# Oxide clearing temperature on a linear reflow ramp

## Statement

An oxide film of initial thickness $h_0$ lies on a copper pad in formic acid vapour. The pad starts at $T_0$ and is heated at the constant rate $\beta=dT/dt>0$. The vapour removes the film at a speed that depends on temperature but not on the remaining thickness,

$$-\frac{dh}{dt}=k_0\,e^{-E/RT}.$$

Here $E>0$ is a molar activation energy, $R$ the gas constant, $T$ the absolute temperature and $k_0$ a constant speed at fixed vapour composition and pressure. The clearing temperature $T_c$ is the temperature at which $h$ reaches zero.

**Clearing law.** For $E\gg RT_c$ and a start cold enough that $E(1/T_0-1/T_c)\gg R$,

$$h_0\simeq\frac{k_0RT_c^2}{\beta E}\,e^{-E/RT_c},\qquad \frac{dT_c}{d\ln\beta}\simeq\frac{RT_c^2}{E}. \tag{1}$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 as $E/RT_c\to\infty$ at fixed $T_c/T_0>1$. The derivative is taken at fixed $h_0$, $k_0$, $E$ and $T_0$.

**Exact form.** One film with one removal speed is the smallest model. With $x_c=E/RT_c$ and $x_0=E/RT_0$, it obeys

$$h_0=\frac{k_0RT_c^2}{\beta E}\,e^{-x_c}\,Q,\qquad \frac{dT_c}{d\ln\beta}=\frac{RT_c^2}{E}\,Q, \tag{2}$$

$$Q=x_c^2e^{x_c}\,[F(x_c)-F(x_0)],\qquad F(x)=\frac{e^{-x}}{x}-E_1(x),\qquad E_1(x)=\int_x^\infty\frac{e^{-y}}{y}\,dy.$$

The same factor $Q$ corrects both parts of (1), and it lies in the interval

$$\frac{x_c}{x_c+2}-\left(\frac{x_c}{x_0}\right)^2e^{-(x_0-x_c)}<Q<1. \tag{3}$$

**Explicit temperature.** Let $T_L$ be the temperature that solves the first part of (1) taken as an equation. It is

$$T_L=\frac{E}{R\,x_L},\qquad x_L=2\,W\!\left(\frac{\sqrt\Lambda}{2}\right),\qquad \Lambda=\frac{k_0E}{\beta Rh_0}, \tag{4}$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=z$. It lies below the exact clearing temperature by a bounded amount:

$$0<T_c-T_L<\frac{RT_c^2}{E}\,\ln\frac1Q. \tag{5}$$

## Numbers for a model pad

The ramp starts at 300 K and rises at 2 K/s. The film parameters are assumed: $E$ = 80 kJ/mol, $k_0$ = 0.5 m/s and $h_0$ = 5 nm. The results therefore belong to this model pad.

The dimensionless group is $\Lambda$ = 4.81 × 10¹¹. The exact condition gives $x_c$ = 20.75 and $T_c$ = 463.8 K, while (4) gives $x_L$ = 20.83 and $T_L$ = 462.0 K. The difference is 1.80 K, below the bound of 1.98 K from (5).

The correction factor is $Q$ = 0.9154. The simple sensitivity $RT_c^2/E$ is 22.4 K per unit of $\ln\beta$, and the exact one is 20.5 K.

Changing the heating rate alone gives:

| $\beta$ (K/s) | exact $T_c$ (K) | $T_L$ from (4) (K) |
|---:|---:|---:|
| 1 | 450.0 | 448.4 |
| 2 | 463.8 | 462.0 |
| 4 | 478.4 | 476.4 |

From 2 to 4 K/s the exact clearing temperature rises by 14.6 K. The simple estimate $(RT_c^2/E)\ln2$, evaluated at the lower rate, gives 15.5 K. With the factor $Q$ included, the estimate becomes 14.2 K.

The clearing temperature, exact and from (4), is plotted against the heating rate on a logarithmic scale, with $T_0$ = 300 K, $E$ = 80 kJ/mol, $k_0$ = 0.5 m/s and $h_0$ = 5 nm held fixed. Both curves rise and steepen slightly towards faster ramps, and $T_L$ stays just below the exact $T_c$ throughout.

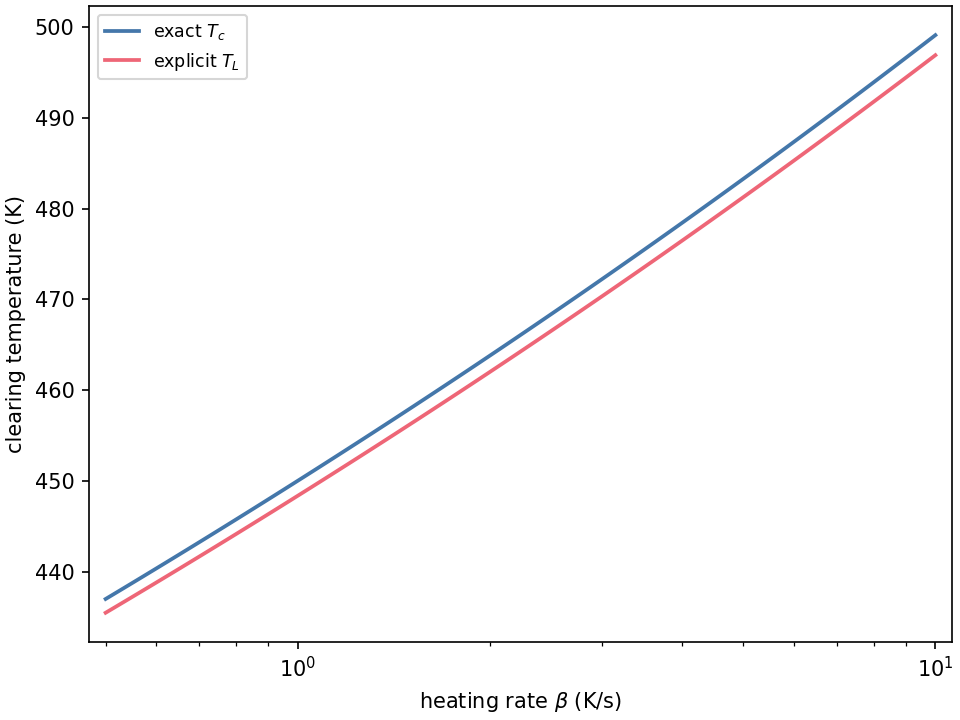

## Proof

**1. Exact clearing condition.** On the ramp $dt=dT/\beta$. Integrating the removal speed from the start to clearing gives

$$\frac{\beta h_0}{k_0}=\int_{T_0}^{T_c}e^{-E/RT}\,dT. \tag{6}$$

The right side grows strictly and without bound with $T_c$, so there is one clearing temperature. Substitute $y=E/RT$, for which $dT=-(E/R)\,dy/y^2$:

$$\frac{\beta h_0}{k_0}=\frac ER\int_{x_c}^{x_0}\frac{e^{-y}}{y^2}\,dy=\frac ER\,[F(x_c)-F(x_0)].$$

The last step holds because $E_1'(x)=-e^{-x}/x$ and therefore

$$F'(x)=-\frac{e^{-x}}{x}-\frac{e^{-x}}{x^2}+\frac{e^{-x}}{x}=-\frac{e^{-x}}{x^2}.$$

Since $E/R=x_c^2\,RT_c^2/E$, this is the first part of (2).

**2. Sensitivity.** Differentiate (6) with respect to $\ln\beta$. The left side reproduces itself, and the right side changes through its upper limit:

$$\frac{\beta h_0}{k_0}=e^{-x_c}\,\frac{dT_c}{d\ln\beta}.$$

Inserting the first part of (2) for $\beta h_0/k_0$ gives the second part.

**3. Bounds on the factor.** Both $F$ and $E_1$ vanish at infinity, so $F(x)=\int_x^\infty e^{-y}y^{-2}\,dy$. Integration by parts gives

$$F(x)=\frac{e^{-x}}{x^2}-2\int_x^\infty\frac{e^{-y}}{y^3}\,dy.$$

The remaining integral is positive and smaller than $F(x)/x$, because $1/y<1/x$ inside the range. Hence

$$\frac{x}{x+2}<x^2e^xF(x)<1.$$

Apply both bounds at $x_c$ and the upper one at $x_0$. Because $F(x_0)>0$, this yields (3).

At fixed $T_c/T_0>1$ the difference $x_0-x_c=x_c(T_c/T_0-1)$ grows with $x_c$. Both ends of (3) then tend to 1, so $Q\to1$ and (1) follows from (2).

**4. Explicit temperature.** With $x_L=E/RT_L$, the first part of (1) as an equation reads $x_L^2e^{x_L}=\Lambda$. Its positive square root, divided by 2, is

$$\frac{x_L}{2}\,e^{x_L/2}=\frac{\sqrt\Lambda}{2},$$

which gives (4). The exact condition reads $x_c^2e^{x_c}=\Lambda Q$. Since $Q<1$ and $x^2e^x$ increases for $x>0$, it follows that $x_c<x_L$ and $T_c>T_L$. Taking logarithms of the two conditions and subtracting,

$$(x_L-x_c)+2\ln\frac{x_L}{x_c}=\ln\frac1Q.$$

The second term is positive, so $x_L-x_c<\ln(1/Q)$. Finally,

$$T_c-T_L=\frac{RT_cT_L}{E}\,(x_L-x_c)<\frac{RT_c^2}{E}\,\ln\frac1Q,$$

which proves (5).

## Comparison and consequences

Differentiating the logarithm of the first part of (1), taken as an equation for $T_L$, gives

$$\frac{dT_L}{d\ln\beta}=\frac{RT_L^2}{E+2RT_L}=\frac{RT_L^2}{E}\,\frac{x_L}{x_L+2}.$$

The term $2RT_L$ comes from the prefactor $T_L^2$. Dropping it for $E\gg RT_L$ gives the simple sensitivity in (1).

Heating rate and initial thickness enter (6) through the product $\beta h_0$. At fixed $T_0$, $k_0$ and $E$, doubling the oxide thickness therefore raises $T_c$ by the same amount as doubling the heating rate.